## Question

A homogeneous, stress-free model semiconductor alloy of components 1 and 2 is held at fixed temperature and pressure. Let $x=n_2/(n_1+n_2)$ be the mole fraction of component 2, $V$ the volume per mole of atoms, and a prime the derivative $d/dx$. The assumed molar masses are $M_1=$ 30 g/mol and $M_2=$ 70 g/mol. The density is

$$\rho(x)=r_0+r_1x-r_2x^2,$$

with assumed coefficients $r_0=$ 2.4, $r_1=$ 3.6 and $r_2=$ 0.6, all in g/cm³. The starting composition is $x=$ 0.25.

Predict the sign and size of the response of the partial molar volumes $V_1$ and $V_2$ to each change below. Each change is made separately from the starting state.

- **A.** The local slope $\rho'$ is multiplied by 1.02, while $\rho$ and $x$ stay fixed.
- **B.** The density at every composition is multiplied by 1.02.
- **C.** The density at every composition is raised by $\delta=$ 0.05 g/cm³.
- **D.** The composition is raised to $x=$ 0.30, on the original density curve.

## Solution

### The result to be used

The total volume is $(n_1+n_2)V(x)$. Since $\partial x/\partial n_1=-x/(n_1+n_2)$ and $\partial x/\partial n_2=(1-x)/(n_1+n_2)$, differentiation gives

$$V_1=V-xV',\qquad V_2=V+(1-x)V',\qquad V_2-V_1=V'.$$

The tangent drawn to the curve at the composition $x$ therefore meets the vertical axis at mole fraction 0 in $V_1$, and the one at mole fraction 1 in $V_2$.

With $M=(1-x)M_1+xM_2$ and $V=M/\rho$, the slope is $V'=(M_2-M_1)/\rho-M\rho'/\rho^2$. Hence

$$V_1=\frac{M_1}{\rho}+\frac{xM\rho'}{\rho^2},\qquad V_2=\frac{M_2}{\rho}-\frac{(1-x)M\rho'}{\rho^2}.$$

At the start, $\rho=$ 3.2625 g/cm³ and $\rho'=$ 3.30 g/cm³. These give $V=$ 12.261, $V_1=$ 12.296 and $V_2=$ 12.155 cm³/mol. Thus $V'=$ −0.141 cm³/mol: the tangent falls towards component 2.

### Prediction by reasoning

**A. Steeper density curve.** The point $(x,V)$ stays fixed, and $V'$ decreases because $\rho'$ enters it with a minus sign. The tangent pivots about this point, so $V_1$ rises and $V_2$ falls. The lever arms are $x$ and $1-x$, so the shift of $V_2$ is larger by the factor $(1-x)/x=$ 3.0.

**B. Common factor.** The whole volume curve is divided by this factor, and so is its tangent. Both intercepts fall by the same relative amount.

**C. Common offset.** The volume curve drops by

$$D(x)=\frac{M}{\rho}-\frac{M}{\rho+\delta}=\frac{V\delta}{\rho+\delta}.$$

At the starting composition $V$ falls with $x$ and $\rho$ rises, so $D'<0$. The intercepts shift by

$$\Delta V_1=-D+xD',\qquad \Delta V_2=-D-(1-x)D'.$$

Both terms lower $V_1$. For $V_2$ they compete, so its sign needs the calculation, but $V_2$ must rise relative to $V_1$.

**D. More component 2.** Differentiating the intercepts gives

$$\frac{dV_1}{dx}=-xV'',\qquad \frac{dV_2}{dx}=(1-x)V''.$$

Because $M=\rho V$ is linear in $x$, two differentiations give $\rho V''+2\rho'V'+\rho''V=0$, or

$$V''=-\frac{2\rho'V'+\rho''V}{\rho}.$$

At the start $\rho'>0$, $V'<0$ and $\rho''=-2r_2<0$, so $V''>0$. A small increase of $x$ therefore lowers $V_1$ and raises $V_2$.

### Calculation

**A.** With $\Delta\rho'=$ 0.0660 g/cm³,

$$\Delta V_1=\frac{xM\Delta\rho'}{\rho^2},\qquad \Delta V_2=-\frac{(1-x)M\Delta\rho'}{\rho^2}.$$

**B.** Each partial molar volume is divided by 1.02, a relative change of −1.96 %.

**C.** Replace $\rho$ by $\rho+\delta$ in the intercept formulas and keep $\rho'$.

**D.** The curvature is $V''=$ 4.79 cm³/mol. The linear estimates are $\Delta V_1\approx$ −0.0599 and $\Delta V_2\approx$ 0.180 cm³/mol. The table gives the full differences, with $M$, $\rho$ and $\rho'$ evaluated at the new composition.

| Change | $\Delta V_1$ (cm³/mol) | $\Delta V_2$ (cm³/mol) |
|---|---:|---:|
| A: steeper density curve | 0.0620 | −0.186 |
| B: common factor | −0.241 | −0.238 |
| C: common offset | −0.232 | −0.0452 |
| D: more component 2 | −0.0611 | 0.162 |

### Answer

In A, $V_1$ rises and $V_2$ falls. In B, both fall in equal proportion. In C, both fall, $V_1$ by more. In D, $V_1$ falls and $V_2$ rises.

Changes C and D also reverse the order of the two partial molar volumes: $V_2<V_1$ at the start, but $V_2>V_1$ afterwards. In both cases the tangent slope $V'$ has passed from negative to positive.

For change D, the curves of $V_1$ and $V_2$ cross between the starting composition $x=$ 0.25 and the final one $x=$ 0.30, where $V$ has its minimum. All three volumes are plotted against $x$ on the original density curve, with $M_1$, $M_2$, $r_0$, $r_1$ and $r_2$ fixed at their assumed values.

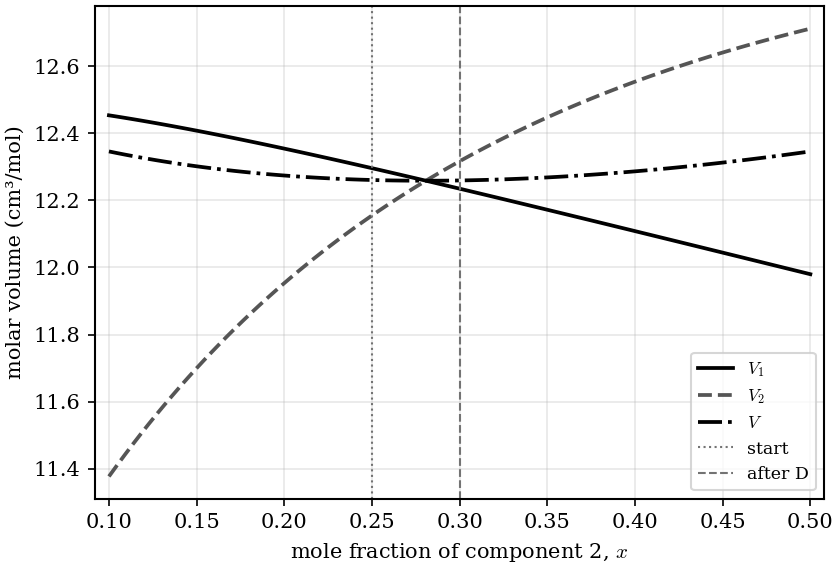

